Inferring N and C of the Ehrenberg-Blakemore form from three n-Si readings

THE PROBLEM

Three samples of n-type silicon at 300 K have these readings of the electron density n and of the Fermi level E_F relative to the conduction band edge E_c. The values are made for this exercise and rounded as data are.

sample | n (cm⁻³) | E_F − E_c (meV)
1 | 1.02 × 10¹⁹ | −23
2 | 4.95 × 10¹⁹ | 31
3 | 3.00 × 10¹⁹ | 11

Each energy has a standard error of 1 meV and each density one of 1 percent. All six errors are independent.

Samples 1 and 2 are to give the two parameters of the approximation below. Sample 3 is held back as a test.

MODEL AND CONVENTIONS

The samples are a model: one parabolic conduction band, with the same density of states in all three and energies counted from each sample's own E_c. Results are therefore those of the model. Define

η = (E_F − E_c)/kT, x = e^(−η), u = n/N,

where N is the effective density of states of the conduction band. The electron density is n = N F_1/2(η), with the normalised Fermi-Dirac integral

F_1/2(η) = (2/√π) ∫₀^∞ √t dt / (e^(t−η) + 1).

For η < 0 the integrand can be expanded in powers of e^(η−t). Integrating term by term gives

F_1/2(η) = e^η − e^(2η)/2^(3/2) + e^(3η)/3^(3/2) − …

The Ehrenberg-Blakemore form replaces the integral by

F_1/2(η) ≈ 1/(e^(−η) + C).

Its own expansion is e^η − C e^(2η) + …, so agreement at second order as η → −∞ requires C = 2^(−3/2) = 0.354. Over a finite range of η, C is a parameter to be chosen or fitted.

The form inverts in two steps. From u = 1/(e^(−η) + C) follows e^(−η) = 1/u − C = (1 − Cu)/u, and hence

η = ln[u/(1 − Cu)], for 0 < u < 1/C.

FROM READINGS TO PARAMETERS

Put u = n/N into 1/u = x + C:

N/n = x + C.

This equation is linear in N and C. Written for samples 1 and 2 and subtracted, it eliminates C. With D = 1/n₁ − 1/n₂,

N = (x₁ − x₂)/D
C = N/n₂ − x₂ = (x₁/n₂ − x₂/n₁)/D.

At 300 K, kT = 25.85 meV. The energies give x₁ = 2.434 and x₂ = 0.3015, so that

N = 2.74 × 10¹⁹ cm⁻³
C = 0.252.

HOW ERRORS IN THE DATA CARRY THROUGH

Let δη = δE/kT be the error of a reduced energy and r = δn/n the relative error of a density. To first order, δx = −x δη and δ(1/n) = −r/n. Differentiating the two solutions gives

δN = [−x₁ δη₁ + x₂ δη₂ + N(r₁/n₁ − r₂/n₂)]/D
δC = [−(x₁/n₂) δη₁ + (x₂/n₁) δη₂ + (N/(n₁n₂))(r₁ − r₂)]/D.

For independent errors the squares of the terms add. With s = 0.0387 as the standard error of η, the standard errors are

σ_N = 1.27 × 10¹⁸ cm⁻³, or 4.6 percent of N
σ_C = 0.030.

The energy of sample 1 supplies 91 percent of the variance of N and 66 percent of that of C. Halving this one error would lower σ_C to 0.022.

Two kinds of shared error act differently from independent ones:

• A common shift of all η by δ multiplies x₁ and x₂ by e^(−δ). N and C then both change by the factor e^(−δ), and their ratio N/C stays the same. For a shift of +1 meV both fall by 3.8 percent.

• A common factor on all densities multiplies N by that factor and leaves C unchanged, because C depends on the densities through n₁/n₂ alone.

TEST ON THE HELD-BACK SAMPLE

The fitted line predicts x at the density of sample 3. Call this prediction x*. Since x is linear in 1/n,

x* = N/n₃ − C = w x₁ + (1 − w) x₂, with w = (1/n₃ − 1/n₂)/D.

Here w = 0.169, and the predicted Fermi level is

E_F − E_c = −kT ln x* = 10.7 meV.

The same number follows from the inverse η = ln[u/(1 − Cu)] with u = n₃/N = 1.09.

The errors of N and C come from the same readings, so they can't be combined as if they were independent. Differentiating η* = −ln x* with respect to the readings themselves gives

δη* = [w x₁ δη₁ + (1 − w) x₂ δη₂ + N(r₃/n₃ − w r₁/n₁ − (1 − w) r₂/n₂)]/x*.

The coefficients of δη₁ and δη₂ add up to 1: a common energy shift passes unchanged into the prediction. For independent errors the predicted level has a standard error of 0.85 meV. Adding the error of the energy reading itself in quadrature gives 1.3 meV for the difference between reading and prediction. The difference found is 0.31 meV, which lies within one standard error. Sample 3 agrees with the fit.

WHAT THE FITTED C MEANS

The fitted C lies more than three standard errors below the limit 2^(−3/2). This doesn't contradict the series. The limit describes η → −∞, whereas the two readings sit at η = −0.890 and η = 1.20.

The value expected in this window follows from the full integral. Suppose error-free data obey n = N F_1/2(η), and write F₁ and F₂ for the integral at the two readings. The two-point formulas then return

N_fit/N = (x₁ − x₂)/(1/F₁ − 1/F₂) = 0.967
C_fit = (N_fit/N)/F₂ − x₂ = 0.239.

The C inferred from the readings agrees with this value within one standard error. The first line shows a second effect: the fitted N is biased by −3.3 percent even without data errors. The line through two points moves part of the misfit of the form into its slope. Dividing the fitted N by this ratio gives 2.83 × 10¹⁹ cm⁻³.

The fitted pair also implies a ceiling. As η → ∞ the form saturates at u = 1/C, here at n = N/C = 1.09 × 10²⁰ cm⁻³. The integral has no such ceiling. For 0 ≤ t ≤ η the denominator e^(t−η) + 1 is at most 2, so

F_1/2(η) ≥ (1/√π) ∫₀^η √t dt = 2η^(3/2)/(3√π),

which grows without bound.

FIXED C INSTEAD OF FITTED C

Ehrenberg's value is C = 1/4; another choice is C = 0.27. Both lie within one standard error of the fitted C, so these data can't decide between them. The table gives the relative error of the form against the full integral, in percent, for these two values and for the limiting one.

η | C = 2^(−3/2) | C = 0.27 | C = 1/4
−4 | 0 | 0.15 | 0.19
−1 | -0.69 | 2.09 | 2.78
0 | -3.44 | 2.91 | 4.56
1 | -12.03 | -0.50 | 2.72
1.3 | -16.10 | -3.18 | 0.52

At the five listed η, the magnitude of the error for C = 0.27 stays below 3.5 percent. Towards η → −∞ the relative error of the form tends to (2^(−3/2) − C)e^η, so it vanishes there for every fixed C.

The error for C = 0.27 rises to a positive maximum and then changes sign between η = 0 and η = 1. The curves show the relative error of the form against the full integral from η = −4 to η = 1.3, with C held at each of the three values in the table. For C = 1/4 the form stays above the integral over this whole range, while for C = 2^(−3/2) it follows the integral closely at low η and falls well below it at the upper end.

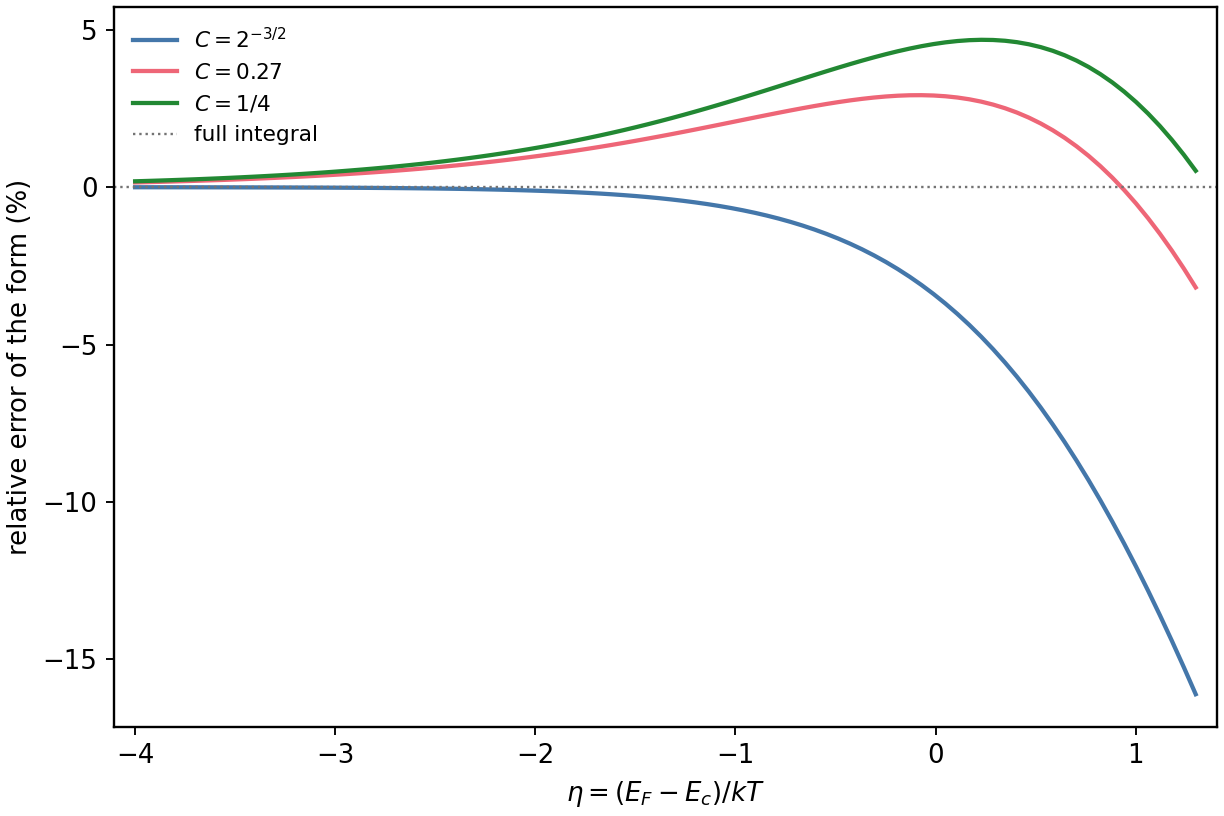

With C fixed, one reading is enough to find N. Sample 3 gives N = n₃(x₃ + C), where x₃ = 0.653 now comes from its measured energy:

C = 2^(−3/2): N = 3.02 × 10¹⁹ cm⁻³
C = 0.27: N = 2.77 × 10¹⁹ cm⁻³
C = 1/4: N = 2.71 × 10¹⁹ cm⁻³.

A change δC moves this result by n₃ δC.

THE BAND PARAMETER

N has a physical meaning in the parabolic-band model, while C belongs to the approximation. For the final value of N it is therefore consistent to use the integral itself:

N = n₃/F_1/2(η₃) = 2.83 × 10¹⁹ cm⁻³.

Because dF_1/2/dη = F_−1/2, with F_−1/2 normalised by 1/Γ(1/2), the errors carry through as

δN/N = r₃ − [F_−1/2(η₃)/F_1/2(η₃)] δη₃.

The standard error is 8.5 × 10¹⁷ cm⁻³, or 3.0 percent. The bias-corrected two-point value above agrees with this N within σ_N.

Let m be the density-of-states mass of the whole band, with spin counted separately and any valley degeneracy absorbed in m. The density of states per volume is (2m/ħ²)^(3/2) √E/(2π²), with E counted from E_c. Its integral with the weight e^(−E/kT) is

N = 2[m kT/(2πħ²)]^(3/2).

Solving for m gives

m = (2πħ²/kT)(N/2)^(2/3) = 1.08 mₑ,

where mₑ is the free-electron mass. At fixed temperature δm/m = (2/3) δN/N, so the standard error of m is 0.022 mₑ.

RESULT

The two-point fit gives C = 0.252 ± 0.030 for the window of these readings. The band parameter of the model, found from sample 3 with the full integral, is N = 2.83 × 10¹⁹ cm⁻³, equivalent to m = 1.08 mₑ.